# What trench does a stalled, co-rotating conditioner disc wear into a polishing pad?

## Question

The sweep arm of a pad conditioner stalls. It leaves the conditioner disc, of radius $a$, pressed on the pad with its centre at a distance $c$ from the pad centre. Pad and disc keep turning, in the same sense and at the same angular speed $\Omega$, so the disc cuts an annular trench.

How does the wear rate depend on the pad radius $r$? The pad moves faster at larger radius, so my guess is that the trench is deeper on its outer side. Is that right? I would like to see the profile derived in two independent ways, with the assumptions of each spelled out.

## Answer

For a uniform nominal pressure $p$ and a wear coefficient $K$, the loss of pad thickness per unit time, averaged over a revolution, is

$$
w(r)=Kp\Omega\,\frac{c}{\pi}\arccos\!\left[\frac{r^2+c^2-a^2}{2rc}\right],\qquad |r-c|<a<c, \tag{1}
$$

and $w=0$ for $|r-c|\ge a$. The trench is deeper on its **inner** side, with its bottom at $r=\sqrt{c^2-a^2}$.

The first derivation follows one point of the pad and finds how long it spends under the disc. The second follows the abrasive grits of the disc and adds up the volumes of the grooves they cut.

### Premises and notation

- The pad is a plane that turns counterclockwise about the origin at a constant angular speed $\Omega>0$. It extends beyond the radius $c+a$, so the whole disc rests on it.
- The disc centre is fixed in the laboratory at $\mathbf c=(c,0)$. The disc is a full circle of radius $a<c$, so it does not cover the pad centre.
- The disc turns counterclockwise about its own centre at the same $\Omega$. Both angular speeds are measured in the laboratory.
- The load $F$ is spread uniformly over the disc, so $p=F/(\pi a^2)$. This pressure is prescribed and stays the same as the trench deepens.
- The wear coefficient $K$, which has the dimension of an inverse pressure, is constant. The wear counted is that caused by the disc.

I write $h$ for the depth removed, $T=2\pi/\Omega$ for the period, $\Delta h$ for the depth removed in one period, and $w=\Delta h/T$.

### Route 1: the residence time of a pad point

This route starts from Preston's law as a local statement. A pad point that is in contact at pressure $p$ and sliding speed $v$ loses thickness at the rate

$$
\frac{dh}{dt}=Kpv,
$$

and a point out of contact loses none. We need the speed during contact and the duration of contact.

**Sliding speed.** Let $\hat{\mathbf z}$ be the unit normal of the pad. At a laboratory position $\mathbf x$ inside the contact, the pad and the disc have the velocities

$$
\mathbf v_{\rm pad}=\Omega\,\hat{\mathbf z}\times\mathbf x,\qquad
\mathbf v_{\rm disc}=\Omega\,\hat{\mathbf z}\times(\mathbf x-\mathbf c).
$$

The terms in $\mathbf x$ cancel in the difference:

$$
\mathbf v_{\rm pad}-\mathbf v_{\rm disc}=\Omega\,\hat{\mathbf z}\times\mathbf c,\qquad v=\Omega c. \tag{2}
$$

The sliding speed is therefore the same at every point of the contact. The extra speed of the pad at large radius, on which your guess rests, is cancelled by the rotation of the disc. Every covered point wears at the rate $Kp\Omega c$.

**Contact condition.** A material point of the pad at radius $r$ has the polar angle $\varphi=\varphi_0+\Omega t$, measured from the direction of $\mathbf c$. By the law of cosines, its distance $d$ from the disc centre obeys

$$
d^2=r^2+c^2-2rc\cos\varphi .
$$

The point is under the disc when $d<a$, that is, when

$$
\cos\varphi>q(r),\qquad q(r)\equiv\frac{r^2+c^2-a^2}{2rc}.
$$

To see when this can be met, form

$$
1-q=\frac{a^2-(r-c)^2}{2rc},\qquad 1+q=\frac{(r+c)^2-a^2}{2rc}. \tag{3}
$$

The second expression is positive because $c>a$. The first is positive if and only if $|r-c|<a$. For $|r-c|\ge a$ we thus have $q\ge1$, and the point does not pass under the disc. For $|r-c|<a$ we have $-1<q<1$, and the point is covered while $\varphi$, taken modulo $2\pi$, lies between $-\theta$ and $\theta$, where

$$
\theta(r)=\arccos q(r).
$$

**Depth per revolution.** The point crosses the angle $2\theta$ in the time $2\theta/\Omega$. Multiplying this time by the wear rate during contact gives

$$
\Delta h=Kp\Omega c\,\frac{2\theta}{\Omega}=2Kpc\,\theta(r). \tag{4}
$$

The starting angle $\varphi_0$ has dropped out, because in one period every point goes once round its whole circle. After a whole number of revolutions the trench is therefore axisymmetric. Dividing by $T$ gives

$$
w(r)=Kp\Omega c\,\frac{\theta(r)}{\pi},
$$

which is (1). In this reading the profile is the constant rate $Kp\Omega c$ times the fraction $\theta/\pi$ of the time spent in contact.

Between $N$ and $N+1$ revolutions, the true depth at a point and the averaged depth $wt$ both lie between $N\Delta h$ and $(N+1)\Delta h$. They therefore differ by at most $\Delta h$, however long the stall lasts.

### Route 2: adding up the grooves of the grits

This route uses none of the results above. Model the disc as a carrier of point-like grits, spread with a uniform number density $n$ per unit area and treated as a continuum. Each grit carries the load $f=p/n$. Take a wear law of Archard's form for a single grit: on sliding a length $d\ell$ over the pad, it removes the volume

$$
dV=Kf\,d\ell
$$

at the place where it is. The volumes removed by different grits, and on different passes, add.

**The path of one grit.** Describe positions in the plane by complex numbers. A grit at distance $s$ from the disc centre, with $0<s<a$ and initial angle $\beta$, has the laboratory position

$$
z(t)=c+s\,e^{i(\beta+\Omega t)} .
$$

Multiplying by $e^{-i\Omega t}$ takes us to the frame fixed in the pad:

$$
\zeta(t)=z(t)\,e^{-i\Omega t}=s\,e^{i\beta}+c\,e^{-i\Omega t}. \tag{5}
$$

The first term is constant. Each grit thus draws on the pad a circle of radius $c$, centred at $s e^{i\beta}$, and goes round it at a steady pace once per period. All these circles have the length $2\pi c$, so every grit removes the same volume per revolution,

$$
V_1=2\pi Kfc .
$$

**How one groove is shared among pad radii.** The distance $r=|\zeta|$ of the grit from the pad centre follows from (5):

$$
r^2=c^2+s^2+2cs\cos\psi,\qquad \psi=\beta+\Omega t .
$$

Equal steps of $\psi$ correspond to equal lengths of groove, and hence to equal volumes. As $\psi$ runs from $0$ to $\pi$, the radius falls monotonically from $c+s$ to $c-s$, and in the other half of the period it rises again. Each radius in between is crossed twice. The fraction of $V_1$ taken from the ring between $r$ and $r+dr$ is therefore

$$
P(r|s)\,dr=\frac{2}{2\pi}\left|\frac{d\psi}{dr}\right|dr .
$$

Differentiating the expression for $r^2$ gives $|d\psi/dr|=r/(cs|\sin\psi|)$. The same expression gives $2cs|\sin\psi|=\sqrt D$, where

$$
D=4c^2s^2-(r^2-c^2-s^2)^2 .
$$

Hence

$$
P(r|s)=\frac{2r}{\pi\sqrt D},\qquad c-s<r<c+s, \tag{6}
$$

and $P=0$ outside this interval.

**The sum over grits.** The number of grits between $s$ and $s+ds$ is $2\pi n s\,ds$. By (6), those that reach the pad radius $r$ are the ones with $s>|r-c|$. If $|r-c|\ge a$ there are none, and the wear is zero. Otherwise the volume taken from the ring in one revolution is

$$
dV=V_1\,dr\int_{|r-c|}^{a}2\pi n s\,P(r|s)\,ds .
$$

A rotation of the pad about its centre through an angle $\gamma$ carries the groove of the grit $(s,\beta)$ into that of the grit $(s,\beta+\gamma)$. The grit density does not depend on $\beta$, so the whole pattern of grooves is unchanged by the rotation. The volume $dV$ is thus spread evenly over the ring area $2\pi r\,dr$. Dividing by this area and using $nf=p$ gives

$$
\Delta h=4Kpc\int_{|r-c|}^{a}\frac{s\,ds}{\sqrt D}. \tag{7}
$$

**The integral.** Expanded, $D$ is symmetric in the three lengths:

$$
D=2r^2c^2+2c^2s^2+2s^2r^2-r^4-c^4-s^4 .
$$

It can therefore be regrouped so that $s$ appears in one place:

$$
D=4r^2c^2-(r^2+c^2-s^2)^2 .
$$

Substitute

$$
u=\frac{r^2+c^2-s^2}{2rc},\qquad s\,ds=-rc\,du,\qquad \sqrt D=2rc\sqrt{1-u^2}.
$$

The lower limit $s=|r-c|$ becomes $u=1$. The upper limit $s=a$ becomes $u_a=(r^2+c^2-a^2)/(2rc)$, which exceeds $-1$ because $a<r+c$. Then

$$
\int_{|r-c|}^{a}\frac{s\,ds}{\sqrt D}=\frac12\int_{u_a}^{1}\frac{du}{\sqrt{1-u^2}}=\frac12\arccos u_a .
$$

Inserting this in (7) and multiplying by the number of revolutions per unit time, $\Omega/(2\pi)$, gives

$$
w(r)=Kp\Omega\,\frac{c}{\pi}\arccos\!\left[\frac{r^2+c^2-a^2}{2rc}\right],
$$

which is (1) again.

The constant $K$ is the same in the two routes. A patch of disc of area $dA$ holds $n\,dA$ grits. At sliding speed $v$ they remove the volume $n\,dA\,Kfv=Kpv\,dA$ per unit time, which is Preston's law for that patch.

### The shape of the trench

**Asymmetry.** With $1-\cos\theta=2\sin^2(\theta/2)$, the first relation in (3) becomes

$$
\sin^2\frac{\theta}{2}=\frac{a^2-(r-c)^2}{4rc}. \tag{8}
$$

Compare the radii $c-\delta$ and $c+\delta$, with $0<\delta<a$. The numerator is the same for both, and the denominator is smaller for the inner one. The inner radius therefore has the larger $\theta$ and wears faster. Equation (8) also shows that the depth falls continuously to zero at the two edges, $r=c\pm a$.

**Deepest point.** The arccosine is a decreasing function, so the wear is greatest where $q$ is least. The derivative

$$
\frac{dq}{dr}=\frac{r^2-(c^2-a^2)}{2r^2c}
$$

changes from negative to positive at $r_*=\sqrt{c^2-a^2}$. There $q=\sqrt{1-a^2/c^2}$, so

$$
\theta_{\max}=\arcsin\frac ac,\qquad w_{\max}=Kp\Omega\,\frac c\pi\arcsin\frac ac . \tag{9}
$$

**Width.** The radii at which $\theta$ has a given value solve $r^2-2rc\cos\theta+c^2-a^2=0$. They are $r=c\cos\theta\pm\sqrt{a^2-c^2\sin^2\theta}$. The full width is $2a$ at the original surface, and at half the greatest depth it is

$$
W_{1/2}=2\sqrt{a^2-c^2\sin^2(\theta_{\max}/2)} . \tag{10}
$$

**Volume.** The length of the arc of radius $r$ that lies under the disc is $2r\theta$, and these arcs fill the disc. Thus $\int 2r\theta\,dr=\pi a^2$, and the volume removed per unit time is

$$
\int_{c-a}^{c+a}w(r)\,2\pi r\,dr=Kp\Omega c\,\pi a^2=KF\Omega c . \tag{11}
$$

Route 2 gives the same total without any integral: there are $n\pi a^2$ grits, and each removes $V_1$ in the time $T$.

**Small disc.** Put $r=c+a\xi$ and let $a/c\to0$ at fixed $\xi$. Equation (8) gives $c\theta/a\to\sqrt{1-\xi^2}$, so in this limit the cross-section becomes the symmetric half-ellipse

$$
w\simeq\frac{Kp\Omega}{\pi}\sqrt{a^2-(r-c)^2}.
$$

### A worked example

Take a disc of radius $a$ = 50 mm, stalled at $c$ = 200 mm under a load of 40 N for 600 s. Pad and disc make 1.5 revolutions per second. For the model pad, assume a wear coefficient $K$ = 2 × 10⁻¹¹ Pa⁻¹. The depths and the volume below belong to this model and are proportional to the assumed $K$.

The pressure is 5.09 kPa and the sliding speed is 1.88 m/s. The trench runs from 150 mm to 250 mm. Its bottom lies at 193.6 mm, which is 6.35 mm inside the radius of the disc centre.

A point at the bottom is covered for 8.04 % of each revolution and loses 10.3 nm per pass. After the 900 revolutions of the stall, the greatest depth is 9.27 µm. The width at half depth is 86.4 mm, and the volume removed is 905 mm³.

The table gives the final depth from the closed form (4) and from a numerical quadrature of the groove integral (7).

| $r$ (mm) | $\theta$ (rad) | Depth from (4) (µm) | Depth from (7) (µm) |
|---|---|---|---|
| 160 | 0.168 | 6.16 | 6.16 |
| 180 | 0.242 | 8.88 | 8.88 |
| 200 | 0.251 | 9.19 | 9.19 |
| 220 | 0.219 | 8.03 | 8.03 |
| 240 | 0.137 | 5.03 | 5.03 |

The first and last rows are equally far from $r=c$, and the inner depth is 1.23 times the outer one.

The plot compares the final depth from the residence time (4) with the five values from the groove integral (7) and with the symmetric half-ellipse of the small-disc limit, for $a$ = 50 mm, $c$ = 200 mm and a stall of 600 s. The groove values fall on the residence-time curve. The full profile has the same edges as the half-ellipse, but it is deeper on the inner flank and shallower on the outer one, and its greatest depth lies at $r_*$ = 193.6 mm instead of at $r=c$.

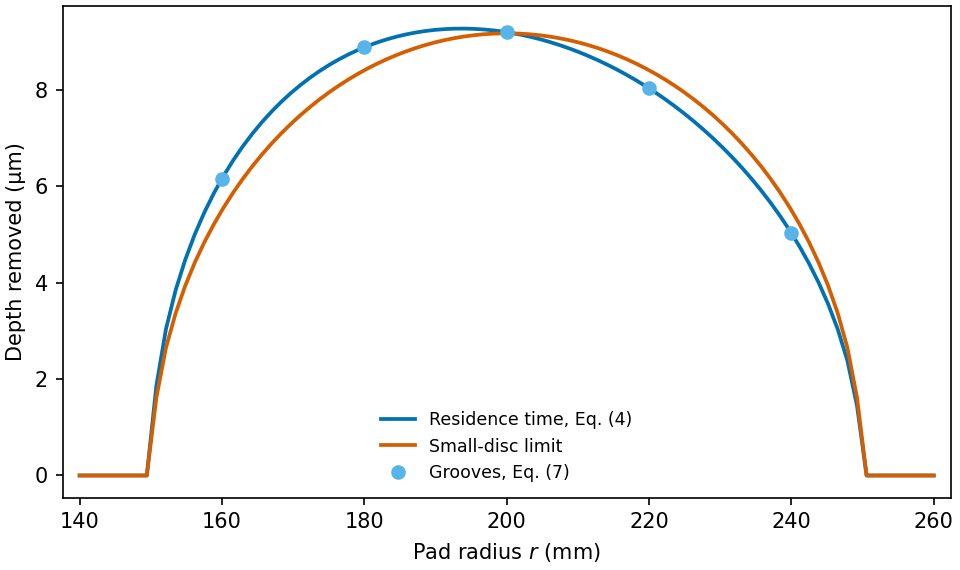

### What each route assumes

**Both routes** use the premises listed at the start: a fixed disc centre, $a<c$, full support on the pad, equal angular velocities, a prescribed uniform pressure and a constant $K$. The constancy of $p$ and $K$ makes every revolution remove the same $\Delta h$. Equation (1), and the depth $wt$ that follows from it, hold for as long as these premises do.

**Route 1** assumes a local wear law for a continuous contact: the rate at a pad point is fixed by the pressure and sliding speed there at that instant. It needs no picture of the abrasive.

Its profile shape does not depend on the linearity of Preston's law. Since $p$ and $v$ each have a single value over the contact, any local law $dh/dt=g(p,v)$ gives $w=g(p,\Omega c)\,\theta/\pi$. Linearity fixes the prefactor.

Co-rotation enters in (2), where it lets the residence time be multiplied by one speed. For a disc turning at another angular velocity $\omega$, the relative velocity is $\hat{\mathbf z}\times[(\Omega-\omega)\mathbf x+\omega\mathbf c]$, and the same argument gives

$$
w=\frac{Kp}{2\pi}\int_{-\theta}^{\theta}\sqrt{(\Omega-\omega)^2r^2+\omega^2c^2+2\omega(\Omega-\omega)rc\cos\varphi}\;d\varphi .
$$

For $\omega=\Omega$ this is (1). For a disc that does not spin it is $Kp\Omega r\theta/\pi$, which contains the factor $r$ that you expected.

**Route 2** assumes a wear law for single grits, and with it four things about the abrasive:

1. The grits are point-like, so each removes material at its own position.
2. They share the load equally, and the volume removed per unit length is proportional to the load. This is why $n$ drops out through $nf=p$.
3. Their grooves add, so a grit that crosses or retraces a groove removes as much as it does on fresh pad.
4. They form a uniform continuum, which turns the sum into an integral and makes the pattern axisymmetric.

The last premise is needed because, by (5), each grit retraces its own circle on every revolution. A finite set of grits cuts a finite set of circles, however long the stall lasts. If their positions are drawn at random with uniform probability over the disc, additivity makes (1) the expectation value of the wear rate.

In this route co-rotation enters in (5), where it makes all grooves circles of the same length. Uniform pressure enters when $nf$ is taken outside the integral over $s$. For a pressure $p(s)$ that varies with distance from the disc centre, the same steps give

$$
w(r)=\frac{2K\Omega c}{\pi}\int_{|r-c|}^{a}\frac{p(s)\,s\,ds}{\sqrt D},
$$

which reduces to (1) when $p(s)$ is constant.